Dear colleague,

In the free-electron model of Section 6, with unequal arms, the contrast of Mach-Zehnder fringes depends on temperature through a length $\hbar v/(\pi k_BT)$. That length follows from the correlator of a vertex operator in a chiral channel. I derive the correlator, its neutrality rule and its exchange phase, and then connect the case of an electron to the fringe contrast.

## 1. Premises and conventions

One chiral channel lies on a ring of length $L$, and its excitations move towards positive $x$ at speed $v$. Its density waves are bosons with $q=2\pi n/L$, $n=1,2,\dots$, and

$$[b_n,b_m^\dagger]=\delta_{nm},\qquad H=\sum_{n\ge1}\hbar vq\,b_n^\dagger b_n .$$

The particle number is fixed, and the bosons are in thermal equilibrium with $\beta=1/(k_BT)$. I write

$$\lambda=\beta\hbar v,\qquad n_q=\frac{1}{e^{\lambda q}-1}.$$

With a short-distance cutoff $a>0$, the field and the vertex operator are

$$\phi(x)=\sum_{n\ge1}\frac{e^{-aq/2}}{\sqrt n}\left(e^{iqx}b_n+e^{-iqx}b_n^\dagger\right),\qquad V_\alpha(x)=e^{i\alpha\phi(x)},$$

with $\alpha$ real. The limit $L\to\infty$ is taken first, at fixed positions, and $a\to0$ afterwards.

The electron operator is

$$\psi(x)=\frac{1}{\sqrt{2\pi a}}\,F\,e^{ik_Fx}V_1(x).$$

Here $F$ is unitary, lowers the particle number by one and commutes with every $b_n$. One particle shifts $k_F$ by $2\pi/L$, so at fixed positions this shift drops out as $L\to\infty$. Sections 4 and 6 verify that $\alpha=1$ has the exchange sign and the thermal correlator of a fermion.

## 2. The thermal average of an exponential

Take one boson mode with occupation $\bar n=y/(1-y)$, where $y=e^{-\beta\hbar\omega}$. Its thermal weights are $(1-y)y^m$, so

$$\langle b^{\dagger k}b^k\rangle=(1-y)\sum_{m\ge k}\frac{m!}{(m-k)!}\,y^m=k!\,\bar n^k .$$

Expanding both exponentials, where equal powers of $b^\dagger$ and $b$ contribute, gives

$$\langle e^{zb^\dagger}e^{-z^*b}\rangle=\sum_k\frac{(-|z|^2)^k}{(k!)^2}\,k!\,\bar n^k=e^{-|z|^2\bar n}.$$

For operators whose commutator is a number, $e^{A}e^{B}=e^{A+B}e^{[A,B]/2}$. This yields

$$\langle e^{zb^\dagger-z^*b}\rangle=e^{-|z|^2(\bar n+1/2)} .$$

The exponent is half the thermal average of $(zb^\dagger-z^*b)^2$. The modes are independent, so their factors multiply. Hence $\langle e^A\rangle=e^{\langle A^2\rangle/2}$ for $A=i\sum_j\alpha_j\phi(x_j)$.

Now define $C(x)=\langle\phi(x)\phi(0)\rangle$. The mode expansion gives

$$C(x)=\sum_{n\ge1}\frac{e^{-aq}}{n}\left[(1+n_q)e^{iqx}+n_qe^{-iqx}\right].$$

Combining a product of vertex operators into one exponential produces the commutator factor

$$\exp\Big(-\tfrac12\sum_{i<j}\alpha_i\alpha_j[\phi(x_i),\phi(x_j)]\Big).$$

With $x_{ij}=x_i-x_j$, this factor and the Gaussian average together give

$$\Big\langle\prod_jV_{\alpha_j}(x_j)\Big\rangle
=\exp\Big[-\tfrac12\sum_j\alpha_j^2C(0)-\sum_{i<j}\alpha_i\alpha_jC(x_{ij})\Big].$$

Let $Q=\sum_j\alpha_j$ and $D(x)=C(0)-C(x)$. Since $Q^2=\sum_j\alpha_j^2+2\sum_{i<j}\alpha_i\alpha_j$,

$$\Big\langle\prod_jV_{\alpha_j}(x_j)\Big\rangle
=e^{-Q^2C(0)/2}\exp\Big[\sum_{i<j}\alpha_i\alpha_jD(x_{ij})\Big].$$

The first factor contains the dependence on the total $Q$; the second depends on separations.

## 3. Neutrality

At zero temperature the logarithmic series gives

$$C_0(0)=\sum_{n\ge1}\frac{e^{-2\pi an/L}}{n}=-\ln\left(1-e^{-2\pi a/L}\right).$$

The thermal contribution to $C(0)$ is positive, because $n_q>0$. With $1-e^{-s}\le s$ for $s\ge0$, it follows at every temperature that

$$e^{-Q^2C(0)/2}\le\left(\frac{2\pi a}{L}\right)^{Q^2/2}.$$

The other factor stays finite as $L\to\infty$. To see this, write the difference as

$$D(x)=\sum_{n\ge1}\frac{e^{-aq}}{n}\left[1-e^{iqx}+2n_q(1-\cos qx)\right].$$

Because $1/n=\Delta q/q$ with $\Delta q=2\pi/L$, this is a Riemann sum. Its integrand is finite at small $q$: the first part of the bracket is of order $q$, and the second is $q^{-1}$ times $q^2$. The cutoff makes the integral converge at large $q$. Therefore

$$\Big\langle\prod_jV_{\alpha_j}(x_j)\Big\rangle\longrightarrow0\quad(L\to\infty)\qquad\text{if }Q\ne0 .$$

A product with $Q=0$ keeps a finite limit at fixed $a$. For example, the pair $V_\alpha V_{-\alpha}$ survives, while $V_\alpha V_\alpha$ with $\alpha\ne0$ has $Q=2\alpha$ and is suppressed at least as $L^{-2\alpha^2}$.

## 4. Exchange phase and charge

The number $n_q$ cancels from the commutator of two fields:

$$[\phi(x),\phi(y)]=2i\sum_{n\ge1}\frac{e^{-aq}}{n}\sin q(x-y)
\longrightarrow2i\int_0^\infty\frac{dq}{q}e^{-aq}\sin q(x-y)=2i\arctan\frac{x-y}{a}.$$

The integral vanishes at $x=y$, and its derivative with respect to $x$ is $a/[a^2+(x-y)^2]$, which proves the last equality. As $a\to0$ at $x\ne y$, the commutator tends to $i\pi\,\mathrm{sgn}(x-y)$.

From $e^Ae^B=e^Be^Ae^{[A,B]}$ with $A=i\alpha\phi(x)$ and $B=i\alpha\phi(y)$,

$$V_\alpha(x)V_\alpha(y)=e^{-i\pi\alpha^2\,\mathrm{sgn}(x-y)}\,V_\alpha(y)V_\alpha(x).$$

The exchange phase has magnitude $\pi\alpha^2$, and the order of the two points fixes its sign. For $\alpha=1$ the factor is $-1$, as fermions require.

The same commutator identifies the charge. Let the density relative to its mean be $\rho=\partial_x\phi/(2\pi)$. The derivative of the commutator tends to $2\pi i\,\delta(x-y)$, so

$$[\rho(x),V_\alpha(y)]=-\alpha\,\delta(x-y)V_\alpha(y).$$

Thus $V_\alpha$ removes $\alpha$ particle charges locally, and $Q=0$ means that the removed and added charges balance.

## 5. The two-point correlator

For the neutral pair, the formula of Section 2 becomes

$$G_\alpha(x)=\langle V_\alpha(x)V_{-\alpha}(0)\rangle=e^{-\alpha^2D(x)} .$$

In the limit $L\to\infty$,

$$D(x)=\int_0^\infty\frac{dq}{q}e^{-aq}\left[1-e^{iqx}+2n_q(1-\cos qx)\right].$$

One integral is enough for both parts. For $c>0$,

$$\int_0^\infty\frac{dq}{q}e^{-cq}(1-e^{iqx})=\ln\left(1-\frac{ix}{c}\right).$$

Both sides vanish at $x=0$ and have the derivative $-i/(c-ix)$. Twice the real part is

$$2\int_0^\infty\frac{dq}{q}e^{-cq}(1-\cos qx)=\ln\left(1+\frac{x^2}{c^2}\right).$$

The zero-temperature part of $D$ has $c=a$. For the thermal part, insert $n_q=\sum_{k\ge1}e^{-k\lambda q}$. Every term is non-negative, so sum and integral may be exchanged, and term $k$ has $c=a+k\lambda$. Hence

$$G_\alpha(x)=\left(1-\frac{ix}{a}\right)^{-\alpha^2}
\prod_{k\ge1}\left[1+\frac{x^2}{(a+k\lambda)^2}\right]^{-\alpha^2}.$$

For $a\ll|x|$ and $a\ll\lambda$, the modulus of the first factor tends to $(a/|x|)^{\alpha^2}$. The product follows from Euler's formula

$$\prod_{k\ge1}\left(1+\frac{x^2}{k^2\lambda^2}\right)=\frac{\sinh(\pi x/\lambda)}{\pi x/\lambda}.$$

The result, to leading order in $a$, is

$$\boxed{\;|G_\alpha(x)|=\left[\frac{\pi a}{\beta\hbar v\,\sinh\!\big(\pi|x|/(\beta\hbar v)\big)}\right]^{\alpha^2}\;}$$

The phase of $G_\alpha$ tends to $(\pi\alpha^2/2)\,\mathrm{sgn}\,x$.

Two limits give the scaling dimension and the thermal length. At zero temperature, $|G_\alpha|=(a/|x|)^{\alpha^2}$. A scaling dimension $\Delta$ is defined by the decay $|x|^{-2\Delta}$, so $\Delta=\alpha^2/2$. At finite temperature and $|x|\gg\lambda$, the hyperbolic sine becomes half an exponential:

$$|G_\alpha(x)|\simeq\left(\frac{2\pi a}{\lambda}\right)^{\alpha^2}e^{-|x|/\ell_\alpha},\qquad
\ell_\alpha=\frac{\hbar v}{\pi\alpha^2k_BT}.$$

The ratio of the finite-temperature to the zero-temperature modulus is free of the cutoff:

$$R_\alpha(x)=\left[\frac{\pi x/\lambda}{\sinh(\pi x/\lambda)}\right]^{\alpha^2}.$$

## 6. From the correlator to the fringes

Now take $\alpha=1$ and free electrons. Each arm has the same speed $v$, the beam splitters have energy-independent amplitudes, and the reservoirs share one temperature. The arm lengths are $d_1$ and $d_2$, with $\delta=d_1-d_2>0$. At energy $\varepsilon$ from the Fermi level, the wave number is $k_F+\varepsilon/(\hbar v)$.

Let $A_1$ and $A_2$ be the products of splitter amplitudes along the two paths to one output. Their interference gives the transmission

$$\mathcal T(\varepsilon)=|A_1|^2+|A_2|^2+2|A_1A_2|\cos\left(\theta+\frac{\varepsilon\delta}{\hbar v}\right),$$

where $\theta$ contains the magnetic-flux phase and all other energy-independent phases. For a small bias, the Landauer formula for this one channel is

$$g=\frac{e^2}{h}\int d\varepsilon\left(-\frac{\partial f}{\partial\varepsilon}\right)\mathcal T(\varepsilon),$$

where $f$ is the Fermi function. Its energy derivative is even, so the part of the cosine that is odd in $\varepsilon$ integrates to zero. With $u=\beta\varepsilon$ and $\sigma=\delta/\lambda$, the interference term is multiplied by

$$J(\sigma)=\int_{-\infty}^{\infty}du\,\frac{e^{i\sigma u}}{4\cosh^2(u/2)} .$$

To evaluate $J$, close the contour along the line $\mathrm{Im}\,u=2\pi$. The denominator is periodic under $u\to u+2\pi i$, so the return line contributes $-e^{-2\pi\sigma}J$; the vertical sides vanish at infinity. The enclosed double pole is at $u=i\pi$. With $u=i\pi+w$,

$$\frac{1}{4\cosh^2(u/2)}=-\frac{1}{4\sinh^2(w/2)}=-\frac1{w^2}+O(1),$$

and the residue is $-i\sigma e^{-\pi\sigma}$. Consequently

$$J(\sigma)\left(1-e^{-2\pi\sigma}\right)=2\pi\sigma e^{-\pi\sigma},\qquad
J(\sigma)=\frac{\pi\sigma}{\sinh\pi\sigma}=R_1(\delta).$$

The fringe contrast, defined by the largest and smallest conductance as $\theta$ varies, is therefore

$$\mathcal V=\frac{g_{\max}-g_{\min}}{g_{\max}+g_{\min}}
=\frac{2|A_1A_2|}{|A_1|^2+|A_2|^2}\;\frac{\delta/\ell_1}{\sinh(\delta/\ell_1)},\qquad
\ell_1=\frac{\hbar v}{\pi k_BT}.$$

This equality also checks the electron operator. With $k$ measured from $k_F$, the free-electron correlator without its factor $e^{ik_Fx}$ is

$$\int\frac{dk}{2\pi}e^{ikx-\eta k}(1-f),\qquad\eta\to0^+ .$$

Integration by parts turns it into

$$\frac{i}{2\pi x}J\left(\frac{x}{\lambda}\right)=\frac{i}{2\lambda\sinh(\pi x/\lambda)} .$$

The vertex operator gives $G_1(x)/(2\pi a)$, which has this same modulus and, from Section 5, this same phase.

The contrast contains the path difference $\delta$, not the arm length. For equal arms $R_1(0)=1$, so this free-electron model has no thermal loss of contrast at any temperature. For unequal arms, the loss comes from averaging fringes whose phases depend on energy.

## 7. Numbers for an interferometer

Consider a model of a spin-polarised edge channel in a GaAs heterostructure. The edge speed is assumed to be $v=$ 10⁵ m/s. The path difference is set to 10 µm, and balanced paths, $|A_1|=|A_2|$, make the zero-temperature contrast equal to one. The formulas of Section 6 give:

| Temperature (K) | Thermal length $\ell_1$ (µm) | Fringe contrast |
|---:|---:|---:|
| 0.025 | 9.73 | 0.843 |
| 0.05 | 4.86 | 0.535 |
| 0.1 | 2.43 | 0.135 |

These values belong to the model with the assumed speed. They are not measured properties of GaAs.

For a design target, solve $s/\sinh s=1/2$. The positive solution is $s=$ 2.18; it is unique because every factor in Euler's product for $\sinh(s)/s$ increases with $s>0$. At 0.05 K the contrast is therefore halved at a path difference $\delta=s\,\ell_1=$ 10.6 µm.

The condition $s/\sinh s=1/2$ is met where each curve of contrast against path difference crosses the horizontal line; the curves are for the three temperatures of the table, with balanced paths and $v=$ 10⁵ m/s. The vertical line marks the crossing at 0.05 K. The crossing moves to smaller $\delta$ as the temperature rises, while every curve starts flat at a contrast of one.

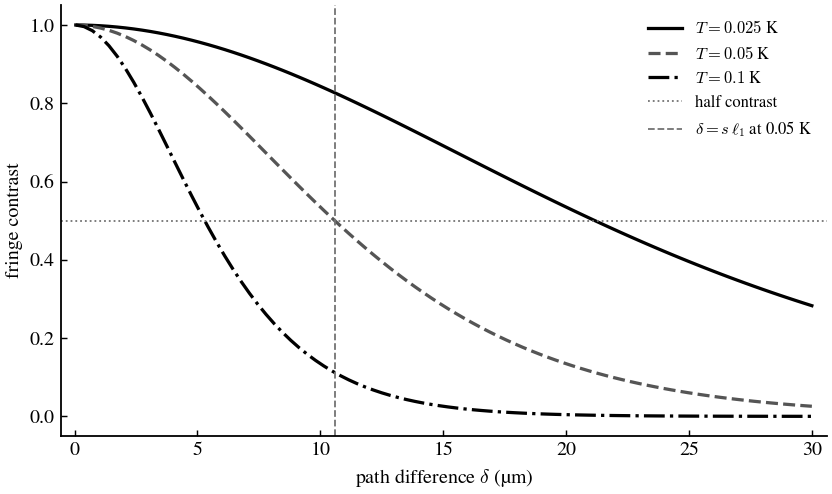

An exponential fit over a short range of $\delta$ returns a different length. With $s=\delta/\ell_1$, the local decay rate is

$$-\frac{d\ln R_1}{d\delta}=\frac1{\ell_1}\left(\coth s-\frac1s\right).$$

The bracket is smaller than one for $s>0$, because $\coth s-1=2/(e^{2s}-1)<1/s$. At 0.05 K and the stated path difference, the inverse of this rate is 8.89 µm, compared with $\ell_1=$ 4.86 µm. Fitting the full function $s/\sinh s$ to contrast against $\delta$ recovers $\ell_1$ within this model, and $v=\pi k_BT\ell_1/\hbar$ then gives the edge speed.